## Excess emission from flow fluctuations at constant plasma power

A plasma abatement unit receives a total molar flow $Q$ that contains a fraction $x$ of the gas to be destroyed. The emission $E$ is the molar flow of that gas which leaves the plasma unreacted; reaction products are not counted in it. The following premises hold throughout.

- The plasma delivers the power $P$ to the gas. Unless a problem says otherwise, $P$ is constant in time.
- Destruction is first order in the delivered energy per mole of total gas, with a characteristic energy $\beta$ that depends neither on $Q$ nor on $P$ nor on $x$.
- The inlet fraction $x$ is fixed, so the feed $xQ$ of the target gas rises and falls with the total flow.
- The flow changes slowly compared with the transit time through the plasma, so that the steady-state emission law applies at each instant.

Angle brackets denote the time average. The flow is written as
$$Q=\bar Q\,(1+u),\qquad \bar Q=\langle Q\rangle,\qquad \langle u\rangle=0,\qquad s^2=\langle u^2\rangle ,$$
so $s$ is the standard deviation of the flow divided by its mean. The flow stays positive, which means $u>-1$.

### Problem 1. The emission law

Let $n$ be the molar flow of unreacted target gas after the power $p$ has been delivered along the gas path, with $0\le p\le P$. Derive the emission as a function of $Q$, and express the exponent at mean flow through the destruction efficiency $\eta$ at that flow.

**Solution.** A slice of plasma that delivers the power $dp$ gives the energy $dp/Q$ to each mole of total gas, where $Q$ is the inlet molar flow. First-order destruction means that the relative loss of target gas equals this energy divided by $\beta$:
$$\frac{dn}{n}=-\frac{dp}{\beta Q}.$$
The inlet condition is $n(0)=xQ$. Integration from $p=0$ to $p=P$ at fixed $Q$ gives
$$E(Q)=n(P)=xQ\,e^{-P/(\beta Q)} .$$

The flow enters twice. The prefactor $xQ$ is the amount of target gas supplied per unit time, and the exponent contains the energy available per mole. A higher flow therefore brings in more target gas and also leaves less energy for each mole of it.

The penetration is the unreacted share of the feed, $T(Q)=E/(xQ)=e^{-P/(\beta Q)}$. At mean flow it equals $1-\eta$. With the definition
$$L=\frac{P}{\beta\bar Q}$$
this reads $e^{-L}=1-\eta$, and hence
$$L=\ln\frac{1}{1-\eta}.$$
The number $L$ can thus be obtained from the destruction efficiency at mean flow, without separate knowledge of $P$ and $\beta$.

### Problem 2. Slope and curvature

Find the first and second derivatives of $E(Q)$ at constant $P$ and $x$. Show that $E$ is strictly convex for all $Q>0$, and find the relative change of $E$ per relative change of $Q$ at mean flow.

**Solution.** Put $a=P/\beta$, so that $E=xQe^{-a/Q}$. Since $d(e^{-a/Q})/dQ=(a/Q^2)e^{-a/Q}$, the product rule gives
$$\frac{dE}{dQ}=x\left(1+\frac aQ\right)e^{-a/Q}.$$
A second differentiation yields two contributions, one from the bracket and one from the exponential:
$$\frac{d^2E}{dQ^2}=x\left[-\frac a{Q^2}+\left(1+\frac aQ\right)\frac a{Q^2}\right]e^{-a/Q}
=x\,\frac{a^2}{Q^3}\,e^{-a/Q}.$$
The terms in $a/Q^2$ cancel. What remains is positive for $x>0$, $a>0$ and $Q>0$, so $E$ is strictly convex.

At mean flow $a/\bar Q=L$, and the logarithmic slope is
$$\frac{d\ln E}{d\ln Q}\bigg|_{\bar Q}=1+L .$$
The 1 comes from the larger feed and the $L$ from the smaller energy per mole. This linear response contributes nothing to the mean, because $\langle u\rangle=0$. The change of the mean emission therefore comes from the curvature.

### Problem 3. Fluctuations raise the mean emission

Prove, for fluctuations of any size that keep $Q$ positive, that the mean emission at constant power exceeds the emission at mean flow.

**Solution.** The exponential function $e^{-y}$ is strictly convex and lies above its tangent at $y=L$:
$$e^{-y}\ge e^{-L}\,(1+L-y),$$
with equality at $y=L$ alone. Insert $y=P/(\beta Q)=L\bar Q/Q$ and multiply by the positive quantity $xQ$:
$$E(Q)\ge x e^{-L}\left[(1+L)Q-L\bar Q\right].$$
The right-hand side is linear in $Q$, so its time average needs the mean flow alone:
$$\langle E\rangle\ge x e^{-L}\left[(1+L)\bar Q-L\bar Q\right]=x\bar Q e^{-L}=E(\bar Q).$$
Equality requires $y=L$, that is $Q=\bar Q$, at all times apart from a set of zero duration. Any other flow history gives $\langle E\rangle>E(\bar Q)$.

The intervals of low flow do emit less than the intervals at mean flow. The inequality states that this saving is smaller than the additional emission during the intervals of high flow.

### Problem 4. The excess for a small spread

Define the relative excess
$$\varepsilon=\frac{\langle E\rangle}{E(\bar Q)}-1 .$$
Let the deviations be bounded by $|u|\le d<1$. Find bounds on $\varepsilon$, and derive its leading form as $d\to0$ at fixed $L$.

**Solution.** Division of the emission law by its value at mean flow gives
$$g(u)=\frac{E(Q)}{E(\bar Q)}=(1+u)\exp\left(L-\frac{L}{1+u}\right)=(1+u)\exp\left(\frac{Lu}{1+u}\right).$$
From Problem 2, or by direct differentiation,
$$g(0)=1,\qquad g'(0)=1+L,\qquad g''(u)=L^2h(u),\qquad h(u)=\frac{e^{Lu/(1+u)}}{(1+u)^3}.$$
Taylor's theorem with the integral remainder then reads
$$g(u)=1+(1+L)u+L^2\int_0^u(u-v)\,h(v)\,dv .$$
For either sign of $u$ the weight $(u-v)\,dv$ is nonnegative along the path from $0$ to $u$, and its integral is $u^2/2$. If $h_{\min}$ and $h_{\max}$ are the extreme values of $h$ on $[-d,d]$, the average over time gives
$$\frac{L^2s^2}{2}\,h_{\min}\le\varepsilon\le\frac{L^2s^2}{2}\,h_{\max}.$$
Both extreme values tend to $h(0)=1$ as $d\to0$. Hence
$$\boxed{\;\varepsilon\simeq\frac{L^2s^2}{2},\qquad L=\ln\frac1{1-\eta}\;}$$
in the sense that the ratio of the two sides tends to 1. The shape of the fluctuation enters this leading result through $s$ alone.

The extreme values of $h$ follow from
$$\frac{h'(u)}{h(u)}=\frac{L-3(1+u)}{(1+u)^2}.$$
For $L\ge3(1+d)$ the function $h$ increases over the whole interval, so $h_{\min}=h(-d)$ and $h_{\max}=h(d)$.

Further differentiation at $u=0$ supplies the next two terms of the series:
$$\varepsilon=\frac{L^2}{2}\langle u^2\rangle+\frac{L^2(L-3)}{6}\langle u^3\rangle+\frac{L^2(L-2)(L-6)}{24}\langle u^4\rangle+\dots$$
The third moment vanishes for a fluctuation that is symmetric about its mean.

### Problem 5. Dependence on the destruction efficiency

The flow spends equal times at $\bar Q(1+s)$ and $\bar Q(1-s)$, with $s=$ 0.1. Compare the leading result with the full average for three destruction efficiencies at mean flow.

**Solution.** The two levels have mean $\bar Q$ and relative standard deviation $s$. Their full average is
$$\varepsilon=\frac{g(s)+g(-s)}2-1 .$$
The results are as follows.

| $\eta$ in percent | $L$ | $L^2s^2/2$ in percent | full average in percent |
|---|---|---|---|
| 90.0 | 2.30 | 2.65 | 2.65 |
| 99.0 | 4.61 | 10.6 | 10.6 |
| 99.9 | 6.91 | 23.9 | 23.9 |

The largest relative difference between the leading result and the full average in these rows is 0.37 percent. Each tenfold reduction of the penetration adds 2.30 to $L$, and the relative excess grows as the square of $L$. A higher efficiency at mean flow thus lowers the emission itself but makes it relatively more sensitive to the same flow spread.

### Problem 6. Two averages of the penetration

A record of the penetration $T(Q)=e^{-P/(\beta Q)}$ can be averaged over time or weighted with the feed. Which average gives the emission at fixed inlet fraction? Find the leading relative change of each average, and interpret the difference.

**Solution.** The total supplied amount per unit time is $x\bar Q$. The ratio of mean emission to mean feed is
$$\frac{\langle E\rangle}{x\bar Q}=\frac{\langle QT\rangle}{\bar Q}=(1-\eta)(1+\varepsilon).$$
This is the feed-weighted penetration, and it gives the emission. The corresponding overall destruction efficiency is
$$\eta_{\rm eff}=1-(1-\eta)(1+\varepsilon).$$

The plain time average follows from
$$\frac{T(Q)}{T(\bar Q)}=\exp\left(\frac{Lu}{1+u}\right)=1+Lu+\left(\frac{L^2}{2}-L\right)u^2+\dots$$
and therefore
$$\frac{\langle T\rangle}{T(\bar Q)}-1\simeq\frac{L(L-2)}2\,s^2 .$$
The two relative changes differ by
$$\frac{L^2s^2}{2}-\frac{L(L-2)s^2}{2}=Ls^2 .$$
This difference is the leading correlation $\langle u\,T\rangle/T(\bar Q)$: the penetration is high just when the feed is high. A plain time average omits this correlation and understates the emission.

The plain average has a second meaning. If the feed of target gas were constant and the total flow alone varied, the emission would be proportional to $T(Q)$, and its relative change would be $L(L-2)s^2/2$. For $L<2$, which corresponds to an efficiency below 86.5 percent at mean flow, the leading change would then be negative. The positive sign found in Problem 3 for all $L>0$ thus rests on the premise of a fixed inlet fraction.

### Problem 7. Removing the excess through the power

(a) By what fraction must a constant power be raised so that the mean emission returns to $E(\bar Q)$, to leading order in $s^2$?

(b) Let the power follow the flow as $P=\bar P(1+\kappa u)$, with a constant $\kappa$ and with $P$ positive at all times. Find the excess. Show that $\kappa=1$ gives the lowest mean emission among all power histories with the same mean power.

**Solution.** (a) Replace $P$ by $P(1+\delta)$, which replaces $L$ by $L(1+\delta)$. Relative to the original $E(\bar Q)$ the mean emission becomes
$$e^{-L\delta}\left[1+\frac{L^2(1+\delta)^2s^2}{2}+\dots\right]\simeq1-L\delta+\frac{L^2s^2}{2},$$
where $\delta$ is of order $s^2$ and terms small against $s^2$ are dropped. The value returns to 1 for
$$\delta=\frac{Ls^2}{2}.$$

(b) Let $L=\bar P/(\beta\bar Q)$. The exponent relative to its value at mean flow is
$$L-L\,\frac{1+\kappa u}{1+u}=\frac{L(1-\kappa)u}{1+u}.$$
The relative emission is therefore $g(u)$ with $L$ replaced by $L(1-\kappa)$, and the leading excess is
$$\varepsilon_\kappa\simeq\frac{L^2(1-\kappa)^2s^2}{2}.$$
Constant power is the case $\kappa=0$. For $\kappa=1$ the energy per mole is constant, the relative emission is $1+u$, and the excess vanishes for fluctuations of any size.

For an arbitrary positive power history $P(t)$ with mean $\bar P$, use the tangent inequality of Problem 3 with $y=P/(\beta Q)$. Multiplication by $xQ$ and averaging give
$$\langle E\rangle\ge xe^{-L}\left[(1+L)\bar Q-\frac{\bar P}{\beta}\right]=x\bar Q e^{-L},$$
because $\bar P/\beta=L\bar Q$. The lower bound is reached when $y=L$ at all times, which means $P\propto Q$. Power in proportion to flow thus gives the lowest mean emission at the given mean power.

### Problem 8. CHF₃ exhaust with a varying nitrogen purge

An exhaust stream consists of CHF₃ and nitrogen from the pump purge. The purge varies sinusoidally, and the CHF₃ feed is held in proportion to it, so the inlet fraction stays at $x=$ 0.01. The total flow is
$$Q(t)=\bar Q\,(1+A\sin\theta),$$
where $\theta$ advances uniformly in time, $\bar Q=$ 0.04 mol/s and $A=$ 0.2. The plasma delivers a constant 4000 W to the gas. The characteristic energy is an assumed model parameter, $\beta=$ 25 kJ/mol. Find the excess emission of CHF₃, the overall destruction efficiency, and the constant power increase that offsets the excess.

**Solution.** *Operating point.* The nitrogen flow is $(1-x)Q$ and the CHF₃ feed is $xQ$, so both have the same relative fluctuation as the total. The energy per mole at mean flow is $P/\bar Q=$ 100 kJ/mol. Division by $\beta$ gives
$$L=\frac{P}{\beta\bar Q},$$
with the value 4. The destruction efficiency at mean flow is 98.2 percent, and the emission there is $E(\bar Q)=$ 7.33 × 10⁻⁶ mol/s.

*Leading result.* The average of $\sin^2\theta$ over a period is $1/2$, so $s^2=A^2/2$ and $s=$ 0.141. The boxed formula becomes
$$\varepsilon\simeq\frac{L^2A^2}{4},$$
which gives an excess of 16 percent.

*Full average.* Without an expansion, the excess is
$$\varepsilon=\frac1{2\pi}\int_0^{2\pi}(1+A\sin\theta)\exp\left(\frac{LA\sin\theta}{1+A\sin\theta}\right)d\theta-1 .$$
Numerical integration gives 15.8 percent. The third moment of $A\sin\theta$ is zero and its fourth moment is three eighths of $A^4$. The series of Problem 4 through fourth order therefore gives 15.8 percent, which accounts for the difference between the leading result and the integral.

The full average and the leading result are compared in the plot as functions of the amplitude $A$, with $L=$ 4 held fixed. They nearly coincide at the amplitude of this stream, $A=$ 0.2. At larger amplitudes the leading result rises visibly above the full average and so overestimates the excess.

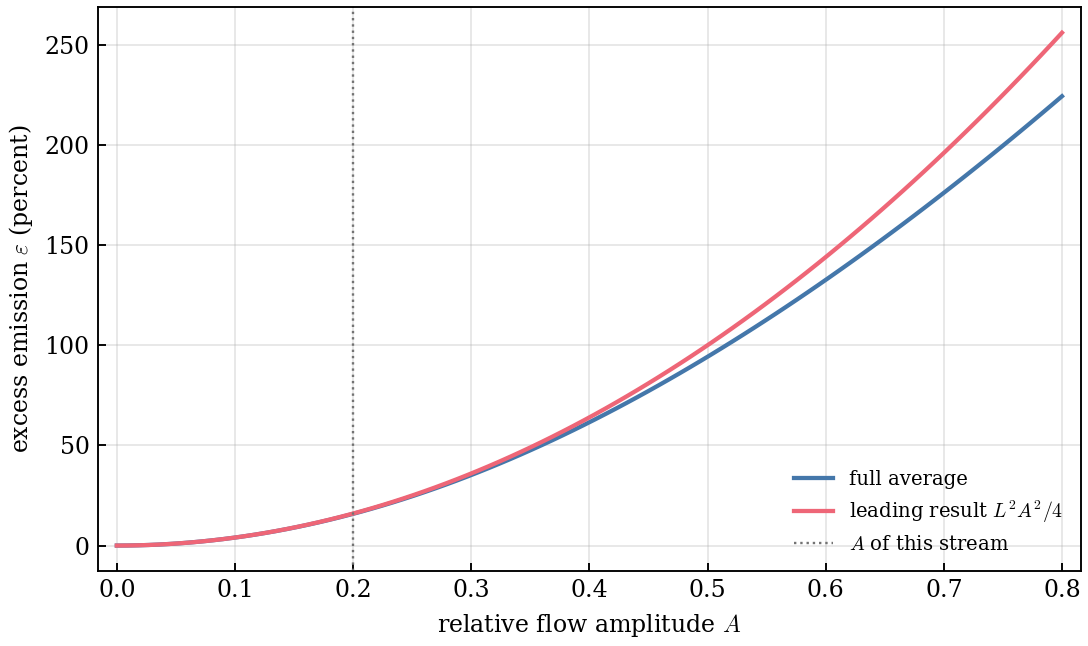

The condition $L\ge3(1+A)$ is met here. With $d=A$, the bounds of Problem 4 confine the excess to the range from 11.5 to 18.0 percent, and the integral lies inside it.

*Emission and efficiency.* The mean emission is
$$\langle E\rangle=(1+\varepsilon)\,E(\bar Q),$$
which equals 8.49 × 10⁻⁶ mol/s. The fluctuation adds 1.16 × 10⁻⁶ mol/s of unreacted CHF₃ at unchanged mean feed and unchanged power. The overall destruction efficiency $\eta_{\rm eff}$ of Problem 6 is 97.88 percent, compared with 98.17 percent at steady mean flow.

A plain time average of the penetration rises by 7.92 percent. Used in place of the feed-weighted average, it would miss the part of the excess that comes from the simultaneous rise of feed and penetration.

*Power.* With $s^2=A^2/2$, Problem 7 gives the relative increase $\delta=LA^2/4$, or 4 percent. This is an additional 160 W of constant power. Numerical averaging at the raised power gives a mean emission of 0.9982 times $E(\bar Q)$. Power that follows the flow in proportion reaches $E(\bar Q)$ with the original mean power of 4000 W.

For this model stream, the excess comes from the curvature of the emission law: the mean flow, the mean feed and the power are the same as in steady operation.